# Response of the time-step error in a Wasserstein gradient flow

The Fokker–Planck equation can be solved by a sequence of minimisations, each of which weighs the free energy released against the distance over which probability is moved. We construct this scheme, apply one step of it to a capacitor discharging through a noisy resistor, and ask how the error of the step responds when one condition is changed.

## The gradient flow

Let a real variable $x$ move with constant mobility $\mu$ in a potential $U(x)$ at temperature $T$. Its probability density obeys

$$
\partial_t\rho=\mu\,\partial_x\!\left(\rho U'+k_BT\,\partial_x\rho\right)=\mu\,\partial_x\!\left(\rho\,\partial_x\frac{\delta F}{\delta\rho}\right),\qquad F=\int\rho U\,dx+k_BT\int\rho\ln\rho\,dx, \tag{1}
$$

since $\delta F/\delta\rho=U+k_BT(\ln\rho+1)$. We take $U$ smooth and non-negative, with $U''\ge\kappa>0$ and with $|U'|$ bounded by a linear function of $U$. The densities are smooth and positive, have finite second moment and finite $F$, and decay fast enough for boundary terms to vanish.

The squared Wasserstein distance $W_2^2$ is the least mean-square displacement that rearranges one density into another. By the monotone rearrangement theorem, the optimal transport on a line preserves order. We therefore describe a density by its quantile function $X(s)$, defined by $\int_{-\infty}^{X(s)}\rho\,dx=s$ for $0<s<1$, so that $\rho(X)=1/X_s$ with $X_s=\partial X/\partial s$. For two densities with quantile functions $X$ and $Y$,

$$
W_2^2=\int_0^1(X-Y)^2\,ds,\qquad F[X]=\int_0^1\left[U(X)-k_BT\ln X_s\right]ds. \tag{2}
$$

The geometry is Euclidean in $X$. Varying $X$ and integrating by parts gives the gradient of $F$ in this geometry:

$$
G[X]=U'(X)+k_BT\,\partial_s\frac1{X_s}=\partial_x\left(U+k_BT\ln\rho\right)\Big|_{x=X}. \tag{3}
$$

The Jordan–Kinderlehrer–Otto (JKO) scheme with time step $\tau$ is

$$
\rho_{n+1}=\operatorname*{arg\,min}_\rho\left[\frac{W_2^2(\rho,\rho_n)}{2\mu\tau}+F(\rho)\right]. \tag{4}
$$

The bracket is strictly convex in $X$, because the distance term is strictly convex and both $U$ and $-\ln$ are convex. A stationary point is therefore the unique minimiser, and by (2) and (3) it satisfies

$$
X_{n+1}-X_n=-\mu\tau\,G[X_{n+1}]. \tag{5}
$$

This is an implicit Euler step: each quantile moves with the velocity that belongs to the *end* of the step. For $\tau\to0$ it becomes $\partial_tX=-\mu G$. The probability current is then $\rho\,\partial_tX=-\mu\rho\,\partial_x(U+k_BT\ln\rho)$, and the continuity equation is (1). Under our premises the JKO theorem ensures that the iterates converge weakly to the solution of (1) as $\tau\to0$ at fixed $t=n\tau$.

Two properties of the flow follow. First, the chain rule gives

$$
\frac{dF}{dt}=\int_0^1G\,\partial_tX\,ds=-\frac{v^2}{\mu},\qquad v^2=\int_0^1(\partial_tX)^2\,ds, \tag{6}
$$

where the metric speed $v$ is the Wasserstein distance travelled per unit time. Second, for two solutions an integration by parts gives

$$
\frac12\frac{dW_2^2}{dt}=-\mu\int_0^1(X-Y)\left[U'(X)-U'(Y)\right]ds-\mu k_BT\int_0^1\frac{(X_s-Y_s)^2}{X_sY_s}\,ds .
$$

The first integral is at least $\kappa W_2^2$ and the second is non-negative. Hence the flow contracts:

$$
W_2(t)\le W_2(0)\,e^{-\mu\kappa t}. \tag{7}
$$

## One step for an RC node

Consider a model circuit node with constant capacitance $C$, connected to ground through a resistance $R$ at temperature $T$. With Johnson–Nyquist current noise its voltage obeys

$$
C\dot V=-\frac VR+\sqrt{\frac{2k_BT}{R}}\;\xi(t),\qquad\langle\xi(t)\xi(t')\rangle=\delta(t-t'),
$$

where $\xi$ is Gaussian with zero mean. The drift is $-V/RC$ and the diffusion coefficient is $k_BT/RC^2$. This is (1) with

$$
x=V,\qquad U=\tfrac12CV^2,\qquad\mu=\frac1{RC^2},\qquad\kappa=C.
$$

The distance $W_2$ is a voltage, the contraction rate is $\mu\kappa=1/RC$, and the equilibrium width is $\sigma_{\rm eq}=\sqrt{k_BT/C}$.

Let the initial density be Gaussian, with mean $m_0>0$ and standard deviation $\sigma_0$. A Gaussian has $X=m+\sigma z(s)$, where $z$ is the standard normal quantile function, with $\int z\,ds=0$ and $\int z^2ds=1$. Equations (2) and (3) become

$$
W_2^2=(\Delta m)^2+(\Delta\sigma)^2,\qquad F=\tfrac12C(m^2+\sigma^2)-k_BT\ln\sigma+\text{const}, \tag{8}
$$

$$
G=Cm+\left(C\sigma-\frac{k_BT}{\sigma}\right)z .
$$

Since $G$ is linear in $z$, both the flow and the step (5) keep the density Gaussian. Mean and width descend independently:

$$
\dot m=-\frac{m}{RC},\qquad\dot\sigma=-\frac1{RC}\left(\sigma-\frac{\sigma_{\rm eq}^2}{\sigma}\right). \tag{9}
$$

The mean contributes $\dot m^2/\mu=m^2/R$ to the dissipation (6), which is the Joule power of the mean voltage.

Introduce the dimensionless parameters

$$
h=\frac{\tau}{RC},\qquad q=\frac{\sigma_{\rm eq}^2}{\sigma_0^2}=\frac{k_BT}{C\sigma_0^2}.
$$

Equations (9) are linear in $m$ and $\sigma^2$, and their exact solution at time $\tau$ is

$$
m(\tau)=m_0e^{-h},\qquad\sigma(\tau)=\sigma_0\sqrt{q+(1-q)e^{-2h}}. \tag{10}
$$

The step (5) requires $(1+h)m_1=m_0$ and $(1+h)\sigma_1^2-\sigma_0\sigma_1-hq\sigma_0^2=0$. Taking the positive root,

$$
m_1=\frac{m_0}{1+h},\qquad\sigma_1=\sigma_0\,\frac{1+\sqrt{1+4h(1+h)q}}{2(1+h)}. \tag{11}
$$

We define the errors as step minus flow, $\delta m=m_1-m(\tau)$ and $\delta\sigma=\sigma_1-\sigma(\tau)$. By (8) the distance between the two densities is $\mathcal E=\sqrt{\delta m^2+\delta\sigma^2}$.

For the reference case we assume the model values $R$ = 10⁶ Ω and $C$ = 1 fF, so that $RC$ = 1 ns. The conditions are $T$ = 300 K, $m_0$ = 10 mV, $\sigma_0$ = 1 mV and $\tau$ = 10 ps. Then $\sigma_{\rm eq}$ = 2.04 mV, $h$ = 0.0100 and $q$ = 4.14. The mean decays while the distribution broadens.

**Question.** How do the sign and size of the errors change if, one at a time, $R$ is doubled, $C$ is doubled, $T$ is doubled, $T$ is divided by six, $\sigma_0$ is tripled, or $m_0$ is doubled?

## Prediction by reasoning

**Sign.** Let $y$ stand for $m$ or $\sigma$, and let primes on $F$ denote derivatives with respect to $y$. By (8), $F''>0$, so the speed $\mu|F'|$ falls steadily as $y$ approaches equilibrium. The step stops short of equilibrium, because the velocity at its end point must point along its displacement. It covers its whole interval at the end-point speed, the lowest speed on that interval. The flow crosses the same interval in less than $\tau$ and moves on.

The step therefore lags behind the flow for every $h>0$. Thus $\delta m$ has the sign of $m_0$, and $\delta\sigma$ has the sign of $1-q$. In the reference case $\delta m>0$ and $\delta\sigma<0$. A lag of either sign leaves the step with more free energy than the flow.

**Size.** The step gives $y_1=y_0+\tau\dot y+\tau^2\ddot y+O(\tau^3)$, with derivatives taken at the start, whereas the Taylor series of the flow contains $\tau^2\ddot y/2$. Since $\ddot y=\mu^2F'F''$,

$$
\delta y=\tfrac12(\mu\tau)^2F'F''+O(\tau^3). \tag{12}
$$

The error is set by slope times curvature. For the mean these are $Cm_0$ and $C$. For the width they are $C\sigma_0(1-q)$ and $C(1+q)$, where the terms in $q$ come from the entropy. With $\mu\tau C=h$, the leading errors are

$$
\delta m\simeq\tfrac12m_0h^2,\qquad\delta\sigma\simeq\tfrac12\sigma_0h^2(1-q^2). \tag{13}
$$

In the following predictions $q$ keeps its reference value.

1. **Double $R$.** The mobility halves and the free energy is unchanged. Both errors keep their signs and fall to one quarter. Halving $\tau$ has the same effect, since (4) contains the product $\mu\tau$.

2. **Double $C$.** Again $h$ halves, so $\delta m$ falls to one quarter. In addition the equilibrium width moves towards $\sigma_0$, which reduces the slope that drives the broadening. Since $q/2>1$, the width error stays negative, and it is multiplied by $(1-q^2/4)/[4(1-q^2)]$ = 0.0509. Doubling $C$ thus suppresses it more strongly than doubling $R$, although both give the same time constant.

3. **Double $T$.** The entropy does not depend on the mean, so $\delta m$ is unchanged. For the width, slope and curvature both grow in magnitude. The error stays negative and is multiplied by $(1-4q^2)/(1-q^2)$ = 4.19.

4. **Divide $T$ by six.** At $T_*=C\sigma_0^2/k_B$ = 72.4 K the initial width is the equilibrium width, and $\delta\sigma$ vanishes for every $h$. The new temperature, 50 K, lies below $T_*$. The distribution now narrows, and the lagging step leaves it too wide. The width error changes sign, with the factor $(1-q^2/36)/(1-q^2)$ = −0.0324, while $\delta m$ is unchanged.

5. **Triple $\sigma_0$.** The initial width now exceeds $\sigma_{\rm eq}$, so the sign of $\delta\sigma$ reverses here too. The factor is $3(1-q^2/81)/(1-q^2)$ = −0.146, and $\delta m$ is unchanged.

6. **Double $m_0$.** The slope for the mean doubles at fixed curvature. Hence $\delta m$ doubles and $\delta\sigma$ is unchanged.

## Calculation

The errors in the table come from (10) and (11) without expansion. The last two columns give $\delta\sigma$ divided by its reference value.

| Case | $\delta m$ (µV) | $\delta\sigma$ (µV) | $\mathcal E$ (µV) | Predicted factor | Calculated factor |
|---|---|---|---|---|---|
| Reference | 0.492 | −0.721 | 0.873 | 1 | 1 |
| 1. $R\to2R$ | 0.124 | −0.191 | 0.227 | 1/4 | 0.264 |
| 2. $C\to2C$ | 0.124 | −0.0399 | 0.130 | 0.0509 | 0.0553 |
| 3. $T\to2T$ | 0.492 | −2.72 | 2.76 | 4.19 | 3.77 |
| 4. $T\to T/6$ | 0.492 | 0.0255 | 0.492 | −0.0324 | −0.0354 |
| 5. $\sigma_0\to3\sigma_0$ | 0.492 | 0.116 | 0.505 | −0.146 | −0.160 |
| 6. $m_0\to2m_0$ | 0.984 | −0.721 | 1.22 | 1 | 1 |

Every sign is as predicted. In cases 1 and 2 the error of the mean is multiplied by 0.252, against the predicted 1/4. Cooling cannot bring $\mathcal E$ below $\delta m$, which is independent of temperature; this minimum is reached at $T_*$.

The sign reversal predicted in case 4 appears when the errors from (10) and (11) are plotted against $T$, with $h$ = 0.0100, $C$ = 1 fF, $m_0$ = 10 mV and $\sigma_0$ = 1 mV held fixed. The width error crosses zero at $T_*$ = 72.4 K, where $\mathcal E$ touches the constant $\delta m$. Above $T_*$ it is negative and grows in magnitude, and the leading order (13) increasingly overestimates its size.

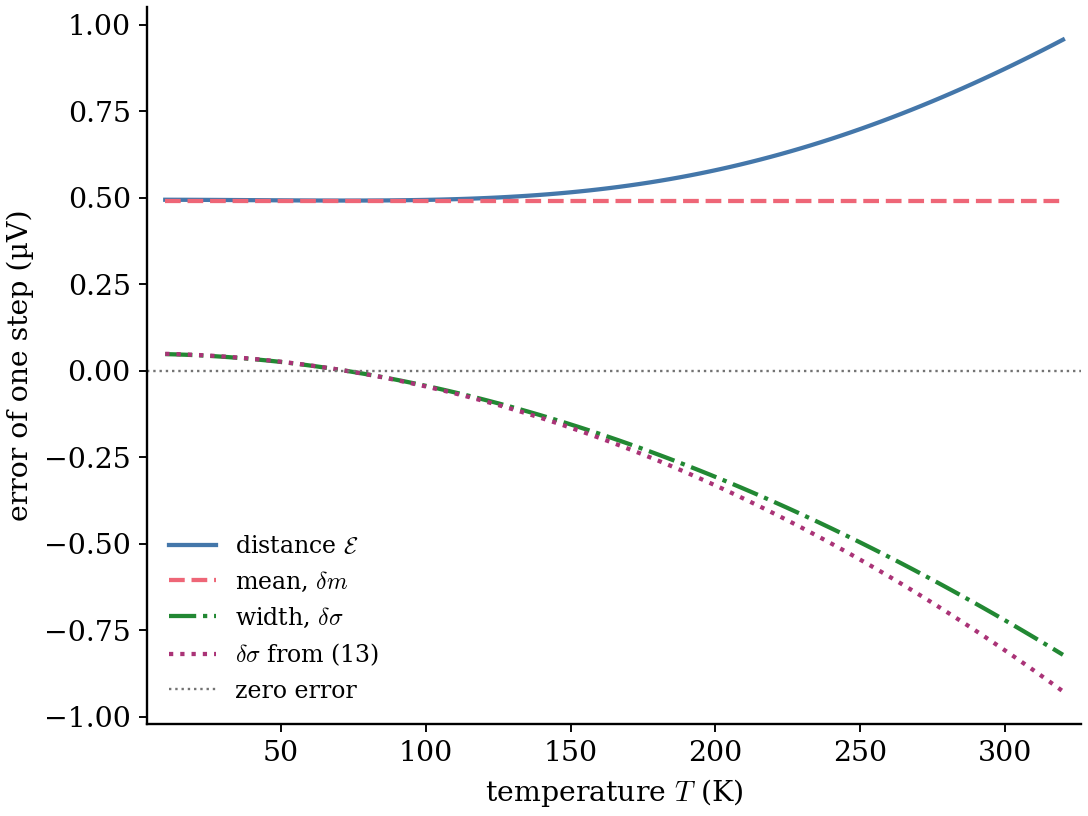

The calculated factors for the width differ from the predicted ones by at most 9.9 %. The direction of the differences follows from the next order of (10) and (11):

$$
\delta\sigma=\tfrac12\sigma_0h^2(1-q^2)\left[1-bh+O(h^2)\right],\qquad b=\frac53(1+q)+\frac{4q(q-1)}{3(q+1)}. \tag{14}
$$

In the reference case $bh$ = 0.119. Cases 1, 2, 4 and 5 reduce $bh$, so their calculated factors are larger in magnitude than predicted. Doubling $T$ raises $bh$ to 0.241, and its calculated factor is smaller than predicted.

## A change that alters the order of the error

Now let the initial voltage be sharply defined, $\sigma_0\to0$. The correction $bh$ in (14) grows without bound, so we reason from (9) directly. For $h\ll1$ the width stays far below $\sigma_{\rm eq}$, and the entropic term dominates: $\dot\sigma\simeq\mu k_BT/\sigma$. The flow gives $\sigma^2\simeq2\mu k_BT\tau$. The step uses the end-point speed, $\sigma_1\simeq\tau\mu k_BT/\sigma_1$, and produces half that variance. Since $\mu k_BT\tau=h\sigma_{\rm eq}^2$, we predict

$$
\delta\sigma\simeq-(\sqrt2-1)\,\sigma_{\rm eq}\sqrt h ,
$$

which is −84.3 µV. The limit of (10) and (11) is

$$
\delta\sigma=\sigma_{\rm eq}\left[\sqrt{\frac h{1+h}}-\sqrt{1-e^{-2h}}\right], \tag{15}
$$

and gives −83.9 µV, or 116 times the reference error. The error is now of order $h^{1/2}$. Doubling $R$ should multiply it by $1/\sqrt2$ instead of 1/4, and (15) gives 0.709.

## From one step to many

The contraction (7) determines how single-step errors accumulate. Let $d_n$ be the distance between the $n$th iterate and the solution of (1), and let $\mathcal E_n$ be the error of one step started from that iterate. Insert between the next iterate and the solution the density obtained by letting $\rho_n$ flow for a time $\tau$. The triangle inequality and (7) give $d_{n+1}\le e^{-h}d_n+\mathcal E_n$. With $d_0=0$, the geometric series yields

$$
d_n\le\frac{\max_j\mathcal E_j}{1-e^{-h}}. \tag{16}
$$

For fixed $\sigma_0>0$, the errors (13) shrink as the state approaches equilibrium, so to leading order the largest is that of the first step. The numerator of (16) is then proportional to $h^2$ and the denominator to $h$. Doubling $R$ quarters the error made in a step but also halves the rate at which earlier errors decay, so the bound halves.

The mean shows this response directly. After $n$ steps its error is $m_0[(1+h)^{-n}-e^{-nh}]$. At one time constant of the respective circuit, $n=1/h$, this is 18.3 µV in the reference case and 9.18 µV with $R$ doubled, a factor of 0.501.